\section*{Critical hydrogen pressure for a blister under a tantalum absorber}

Hydrogen collects between a tantalum absorber film and the capping layer below it. It lifts the film over a circular area of radius $a$. The blister starts to grow when the gas pressure exceeds
\begin{equation}
p_c=\frac{\sqrt{128\,D\,\Gamma}}{a^2},
\label{eq:pc}
\end{equation}
where $D$ is the bending stiffness of the film and $\Gamma$ is the adhesion energy per unit area of the interface. This page derives the threshold from a model with two variables, the height $q$ of the blister and its radius $a$. It then shows that the full plate problem gives the same threshold.

\subsection*{Premises and conventions}

\begin{itemize}
\item The film is a thin, homogeneous, isotropic elastic plate of thickness $h$, with $h\ll a$. It carries no residual stress.
\item The deflection $w(r)$ is positive away from the capping layer and small compared with $h$, so the energy of stretching is left out.
\item The capping layer and the multilayer below it are rigid. The film is clamped at the blister edge: $w(a)=0$ and $w'(a)=0$.
\item The space above the film is a vacuum, so the pressure difference across the film equals the gas pressure $p$.
\item The blister stays circular. Separating an area $A$ of interface costs the energy $\Gamma A$, and separated interface does not heal.
\end{itemize}

The energy release rate $G$ is the mechanical energy set free per unit of newly separated area. The blister grows when $G>\Gamma$.

\subsection*{The model: one shape, one amplitude}

Take the single basis function
\begin{equation}
w(r)=q\left(1-\frac{r^2}{a^2}\right)^2 ,
\label{eq:shape}
\end{equation}
which satisfies both edge conditions for every $q$. The bending energy of an axisymmetric plate is
\begin{equation}
U=\frac D2\int_0^a\left[(\nabla^2 w)^2-2(1-\nu)\frac{w'w''}{r}\right]2\pi r\,dr ,
\end{equation}
with $\nu$ the Poisson ratio. The second term integrates to a multiple of $w'(a)^2-w'(0)^2$, which is zero here. For the first term,
\begin{equation}
\nabla^2 w=-\frac{8q}{a^2}\left(1-\frac{2r^2}{a^2}\right).
\end{equation}
The bending energy and the volume under the film follow by integration:
\begin{equation}
U=\frac{32\pi D q^2}{3a^2},\qquad V=\frac{\pi a^2 q}{3}.
\label{eq:UV}
\end{equation}

Let a hydrogen supply hold $p$ constant. The mechanical energy of film and gas supply is then
\begin{equation}
\Pi(q,a)=U-pV=\frac{32\pi D q^2}{3a^2}-\frac{\pi p\,a^2 q}{3}.
\end{equation}
At fixed $a$ this is a parabola in $q$ that opens upward. Its minimum lies at
\begin{equation}
q=\frac{p\,a^4}{64D},\qquad \Pi_{\min}(a)=-\frac{\pi p^2a^6}{384D}.
\label{eq:q}
\end{equation}

When the radius increases by $da$, the separated area increases by $2\pi a\,da$. Hence
\begin{equation}
G=-\frac{1}{2\pi a}\frac{d\Pi_{\min}}{da}=\frac{p^2a^4}{128D}.
\label{eq:G}
\end{equation}
Setting $G=\Gamma$ gives Eq.~\eqref{eq:pc}. Inserting $p_c$ into Eq.~\eqref{eq:q} gives the height at threshold,
\begin{equation}
q_c=a^2\sqrt{\frac{\Gamma}{32D}} .
\label{eq:qc}
\end{equation}

The total energy, adhesion included, is $\Pi_{\min}+\pi\Gamma a^2$. Its second derivative with respect to $a$ at threshold is $-8\pi\Gamma$. The threshold is therefore a maximum of the energy along $a$: at constant pressure, a blister that has started to grow keeps growing within the model.

\subsection*{Numbers for a tantalum film}

The film is modelled as bcc tantalum with randomly oriented grains that share one uniform strain (Voigt average). The compiled room-temperature elastic constants listed by D. N. Blaschke are $C_{11}=$ 260.2 GPa, $C_{12}=$ 154.4 GPa and $C_{44}=$ 82.55 GPa. The average bulk and shear moduli are
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
and the plate stiffness follows from
\begin{equation}
E=\frac{9B\mu}{3B+\mu},\qquad
\nu=\frac{3B-2\mu}{2(3B+\mu)},\qquad
D=\frac{Eh^3}{12(1-\nu^2)} .
\end{equation}
This gives $E=$ 189 GPa and $\nu=$ 0.334. For a thickness of 60 nm the bending stiffness is $D=$ 3.82 $\mathrm{MPa\,\mu m^3}$, where $1\ \mathrm{MPa\,\mu m^3}=1\ \mathrm{pJ}$.

The weak interface has an assumed adhesion energy $\Gamma=$ 0.02 $\mathrm{J/m^2}$. For a blister of radius 0.8 $\mathrm{\mu m}$, Eqs.~\eqref{eq:pc} and \eqref{eq:qc} give
\begin{itemize}
\item critical pressure: $p_c=$ 4.89 MPa;
\item height at threshold: $q_c=$ 8.18 nm, which is 0.136 of the film thickness.
\end{itemize}
Because $\Gamma$ is assumed, these are results of the model interface. At fixed elastic moduli, $D\propto h^3$, so
\begin{equation}
p_c\propto \frac{h^{3/2}\,\Gamma^{1/2}}{a^{2}} .
\end{equation}
Doubling the radius divides the critical pressure by 4. Doubling the thickness multiplies it by 2.83.

\subsection*{Comparison with the full plate problem}

\paragraph{The equation of equilibrium.} A plate of any shape under uniform pressure obeys
\begin{equation}
D\,\nabla^4 w=p .
\label{eq:plate}
\end{equation}
Equation~\eqref{eq:shape} with $q=pa^4/(64D)$ satisfies Eq.~\eqref{eq:plate} at every $r<a$ and both edge conditions. This solution is unique. The difference $u$ of two solutions obeys $\nabla^4u=0$ and is clamped at the edge. Multiplying by $u$ and integrating by parts twice gives $\int(\nabla^2u)^2dA=0$, so $\nabla^2u=0$, and with $u(a)=0$ this gives $u=0$. The one-mode model therefore reproduces the full solution, and Eq.~\eqref{eq:G} carries over without change.

\paragraph{A second mode.} Add a second basis function and write
\begin{equation}
w=q_1\phi_1+q_2\phi_2,\qquad \phi_1=\left(1-\frac{r^2}{a^2}\right)^2,\quad \phi_2=\left(1-\frac{r^2}{a^2}\right)^3 .
\end{equation}
Minimising $U-pV$ over both amplitudes gives the linear system
\begin{equation}
\frac{\pi D}{a^2}
\begin{pmatrix}64/3&16\\16&96/5\end{pmatrix}
\begin{pmatrix}q_1\\q_2\end{pmatrix}
=\pi p\,a^2\begin{pmatrix}1/3\\1/4\end{pmatrix}.
\end{equation}
The matrix has a positive determinant, so there is one solution: $q_1=pa^4/(64D)$ and $q_2=0$. The added freedom stays unused.

\paragraph{A different single mode.} Now keep $\phi_2$ alone. More generally, let $\phi$ be a clamped shape that depends on $r/a$, and define two pure numbers $\sigma$ and $\kappa$ by
\begin{equation}
\int\phi\,dA=\sigma a^2,\qquad \int(\nabla^2\phi)^2dA=\frac{\kappa}{a^2}.
\end{equation}
The same steps as before give
\begin{equation}
V=\frac{\sigma^2}{\kappa}\frac{p\,a^6}{D},\qquad
p_c^{(\phi)}=\frac{1}{a^2}\sqrt{\frac{2\pi\kappa}{3\sigma^2}\,D\,\Gamma}.
\end{equation}
The dependence on $a$, $D$ and $\Gamma$ is thus common to all such shapes, and the shape enters through the numerical factor. For $\phi_1$ the factor under the root is 128. For $\phi_2$ it is larger by the factor $8/5$, and the critical pressure comes out larger by the factor $\sqrt{8/5}=$ 1.26.

The direction of this error is general. At the minimum, $\Pi=-pV/2$. A minimum over one amplitude cannot lie below the minimum over all clamped shapes, so a trial shape cannot give a larger $V$ than the full solution. It therefore cannot give a lower critical pressure than Eq.~\eqref{eq:pc}.

\paragraph{The edge.} The curvature at the clamped edge is $w''(a)=8q/a^2$. Inserting Eq.~\eqref{eq:q} shows that
\begin{equation}
\frac D2\,w''(a)^2=\frac{p^2a^4}{128D}=G .
\end{equation}
The energy release rate equals the bending energy per unit area at the edge.

\subsection*{A closed blister: growth and arrest}

Suppose now that the supply is cut off and $N$ hydrogen molecules are trapped as an ideal gas at constant temperature $T$. With an arbitrary reference volume $V_0$, the free energy is, up to a constant,
\begin{equation}
F(q,a)=\frac{32\pi Dq^2}{3a^2}-Nk_BT\ln\frac{\pi a^2q}{3V_0}+\pi\Gamma a^2 .
\end{equation}
Minimising over $q$ gives
\begin{equation}
q=a\sqrt{\frac{3Nk_BT}{64\pi D}} .
\end{equation}
The volume then grows as $a^3$, and the derivative along $a$ is
\begin{equation}
\frac{dF}{da}=-\frac{3Nk_BT}{a}+2\pi\Gamma a .
\end{equation}
Growth lowers $F$ until the radius reaches
\begin{equation}
a_*=\sqrt{\frac{3Nk_BT}{2\pi\Gamma}} .
\label{eq:arrest}
\end{equation}
The second derivative of $F$ is positive, so this is a minimum and the blister stops there. The stiffness $D$ has dropped out of the final radius.

The starting condition is still Eq.~\eqref{eq:pc}. To see this, let the blister begin with radius $a_i$ and pressure $p_i$. Using $Nk_BT=p_iV$ in Eq.~\eqref{eq:arrest} gives
\begin{equation}
a_*=a_i\,\frac{p_i}{p_c(a_i)} ,
\end{equation}
which exceeds $a_i$ when $p_i>p_c(a_i)$.

Take the film above with a starting pressure of 1.2 times the critical value and $T=$ 300 K. The blister then holds 9.32 million molecules and evolves as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & start & arrest\\
\hline
radius ($\mathrm{\mu m}$) & 0.8 & 0.960\\
pressure (MPa) & 5.87 & 3.39\\
height (nm) & 9.82 & 11.8\\
$G$ ($\mathrm{J/m^2}$) & 0.0288 & 0.0200\\
\hline
\end{tabular}
\end{center}

At arrest $G$ has fallen to $\Gamma$, and the pressure equals the critical pressure for the new radius. The height is still below a quarter of the film thickness. The same threshold thus starts unlimited growth at constant pressure and limited growth at constant gas content.

The plot below shows $G$ against the blister radius for the 60 nm film, once with the pressure held at its starting value of 5.87 MPa and once with the trapped gas held at fixed $N$ and $T=$ 300 K. Both curves start from the same point above $\Gamma=$ 0.02 $\mathrm{J/m^2}$. At constant pressure $G$ climbs away from $\Gamma$, while at constant gas content it falls and meets $\Gamma$ at $a_*=$ 0.960 $\mathrm{\mu m}$, where the blister stops.

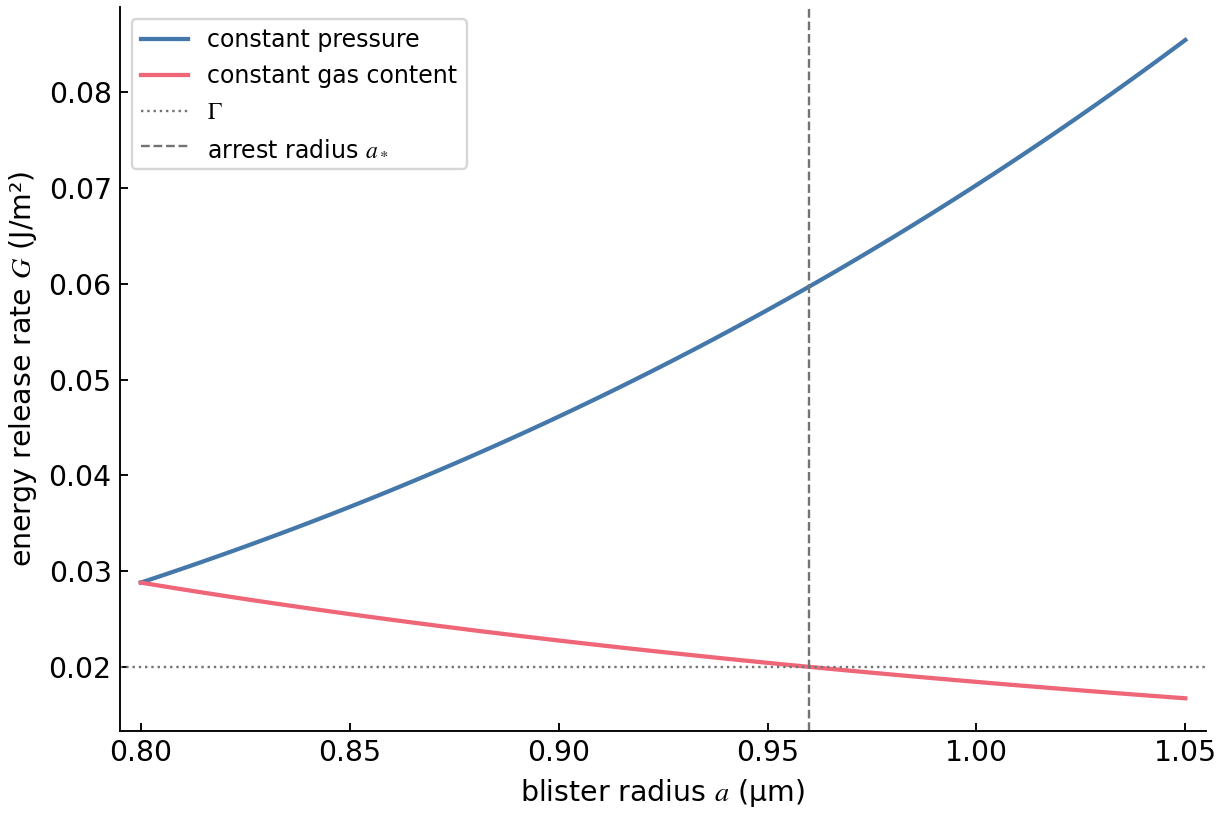

